# Channel transit frequency and mobility from the y-parameters of a saturated nMOS

## Data and question

A saturated silicon nMOS transistor of a low-noise amplifier has channel length $L=$ 0.35 µm. The readings below were made for this exercise. They describe the intrinsic device, at $f=$ 5 GHz except for $g_m$, which is the low-frequency value.

| Quantity | Value | Standard error |
|---|---|---|
| Transconductance $g_m$ | 31.3 mS | 0.3 mS |
| Phase lag $\varphi$ of $y_m$ | 0.086 rad | 0.003 rad |
| $B=\mathrm{Im}\,y_{gs}$ | 6.75 mS | 0.07 mS |
| $G=\mathrm{Re}\,y_{gs}$ | 0.29 mS | 0.02 mS |
| Overdrive $V_{ov}=V_{GS}-V_T$ | 0.30 V | 0.01 V |

The errors are taken as independent, and $L$ and $f$ as free of error. Find the total oxide capacitance $C$ of the channel, the frequency $\omega_0=\mu V_{ov}/L^2$, the mobility $\mu$ and the gate-branch resistance $R_i$.

## Model

The premises are a gradual channel in strong inversion, drift current, constant $\mu$, body factor $\alpha=1$, and zero inversion charge at the drain end, $x=L$. Signals vary as $e^{j\omega t}$.

Let $u$ be the local gate overdrive, so that the inversion charge per area is proportional to $u$ in magnitude. Measure position by $z=1-x/L$, which is 1 at the source and 0 at the drain. The channel current, counted positive into the drain terminal, and charge conservation are

$$i=\frac{\omega_0C}{2V_{ov}}\frac{\partial u^2}{\partial z},\qquad C\frac{\partial u}{\partial t}=\frac{\partial i}{\partial z}.$$

At dc, $i$ is constant, hence $u=V_{ov}\sqrt z$. For a small signal $\tilde u$, put $p=\sqrt z\,\tilde u$ and $s=j\omega/\omega_0$. Then

$$\tilde i=\omega_0C\,p',\qquad p''=\frac{s\,p}{\sqrt z}.$$

A gate-source signal $v$ sets $p(1)=v$, and the drain condition sets $p(0)=0$. Solving in powers of $s$ gives

$$p\propto z+\tfrac{4}{15}s z^{5/2}+\tfrac1{45}s^2z^4+\dots$$

The drain current is $\omega_0C\,p'(0)$. The gate current is the difference of the two end currents, $\omega_0C\,[p'(1)-p'(0)]$. Keeping the first-order term in each numerator and denominator factor,

$$y_m=\frac{g_m}{1+j\omega t_1},\qquad y_{gs}=j\omega C_{gs}\frac{1+j\omega t_2}{1+j\omega t_1},$$

$$g_m=\omega_0C,\quad C_{gs}=\tfrac23C,\quad \omega_0t_1=\tfrac4{15},\quad \omega_0t_2=\tfrac2{15}.$$

The drain voltage does not enter, so $y_{gd}=0$.

To first order, $y_{gs}$ equals the admittance of $C_{gs}$ in series with

$$R_i=\frac{t_1-t_2}{C_{gs}}=\frac1{5g_m}.$$

## Inference

To leading order in $\omega$, the phase lag is $\varphi=\omega t_1$, while $B=\omega C_{gs}$ and $G=\omega^2C_{gs}(t_1-t_2)$.

1. **Capacitance.** $C=3B/(2\omega)=$ 322 fF.
2. **Time constants.** $t_1=\varphi/\omega=$ 2.74 ps and $t_2=t_1-G/(\omega B)=$ 1.37 ps.
3. **Frequency from the phase.** $\omega_a=4/(15t_1)=$ 97.4 ns$^{-1}$.
4. **Frequency from the magnitudes.** $\omega_b=g_m/C=$ 97.1 ns$^{-1}$.
5. **Gate-branch resistance.** $R_i=G/B^2=$ 6.36 Ω. The model's relation $1/(5g_m)$ gives 6.39 Ω.

The truncation can be checked, because $p\propto\sqrt z\,I_{2/3}\!\left(\tfrac43\sqrt s\,z^{3/4}\right)$ solves the signal equation to all orders, with $I_{2/3}$ a modified Bessel function. At $\omega_0=\omega_a$ it changes $\varphi$, $B$ and $G$ by less than 1% each.

The ratio of the all-orders value to the leading-order value is plotted against frequency for $\varphi$, $B$ and $G$, with $\omega_0$ held at $\omega_a=$ 97.4 ns$^{-1}$. All three ratios stay close to 1 at the measurement frequency of 5 GHz and fall as the frequency rises, that of $G$ the most and that of $\varphi$ the least.

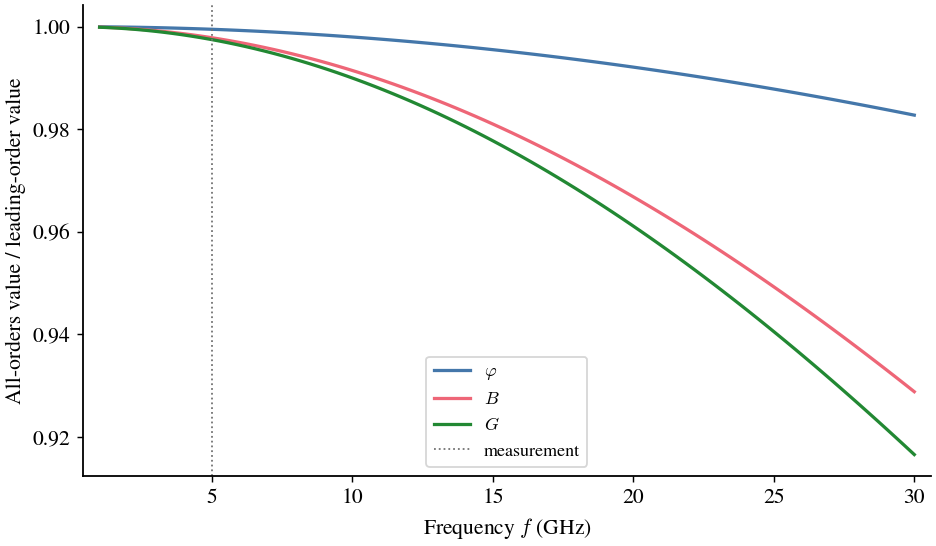

## How the errors carry through

Write $r_X=\sigma_X/X$ for a relative error. For a product of powers, linearising the logarithm multiplies each $r_X$ by its exponent, and independent terms add in quadrature:

$$r_C=r_B,\quad r_{\omega_a}=r_\varphi,\quad r_{\omega_b}=\sqrt{r_{g_m}^2+r_B^2},\quad r_{R_i}=\sqrt{r_G^2+4r_B^2}.$$

The factor 4 comes from $B^{-2}$. For the difference $t_2$, absolute errors add in quadrature:

$$\sigma_{t_2}^2=\left(\frac{\sigma_\varphi}{\omega}\right)^2+\left(\frac{G}{\omega B}\right)^2(r_G^2+r_B^2).$$

The standard errors are 3.3 fF for $C$, 0.095 ps for $t_1$, 0.13 ps for $t_2$, 3.4 ns$^{-1}$ for $\omega_a$, 1.4 ns$^{-1}$ for $\omega_b$ and 0.46 Ω for $R_i$.

Both comparisons support the model: $\omega_a-\omega_b$ and $R_i-1/(5g_m)$ are each smaller in magnitude than their own standard errors.

The two frequencies use different readings, so their errors are independent. The variance of $\lambda\omega_a+(1-\lambda)\omega_b$ is $\lambda^2\sigma_a^2+(1-\lambda)^2\sigma_b^2$, which is least at

$$\lambda=\frac{\sigma_b^2}{\sigma_a^2+\sigma_b^2},\qquad \sigma_{\omega_0}^2=\frac{\sigma_a^2\sigma_b^2}{\sigma_a^2+\sigma_b^2}.$$

This gives $\omega_0=$ 97.2 ± 1.3 ns$^{-1}$. The mobility follows as

$$\mu=\frac{\omega_0L^2}{V_{ov}},\qquad r_\mu=\sqrt{r_{\omega_0}^2+r_{V_{ov}}^2}.$$

**Result:** $\mu=$ 397 ± 14 cm² V⁻¹ s⁻¹.

The overdrive contributes more to this error than $\omega_0$ does. Reducing $\sigma_{V_{ov}}$ by a given factor therefore improves $\mu$ more than reducing $\sigma_{\omega_0}$ by the same factor.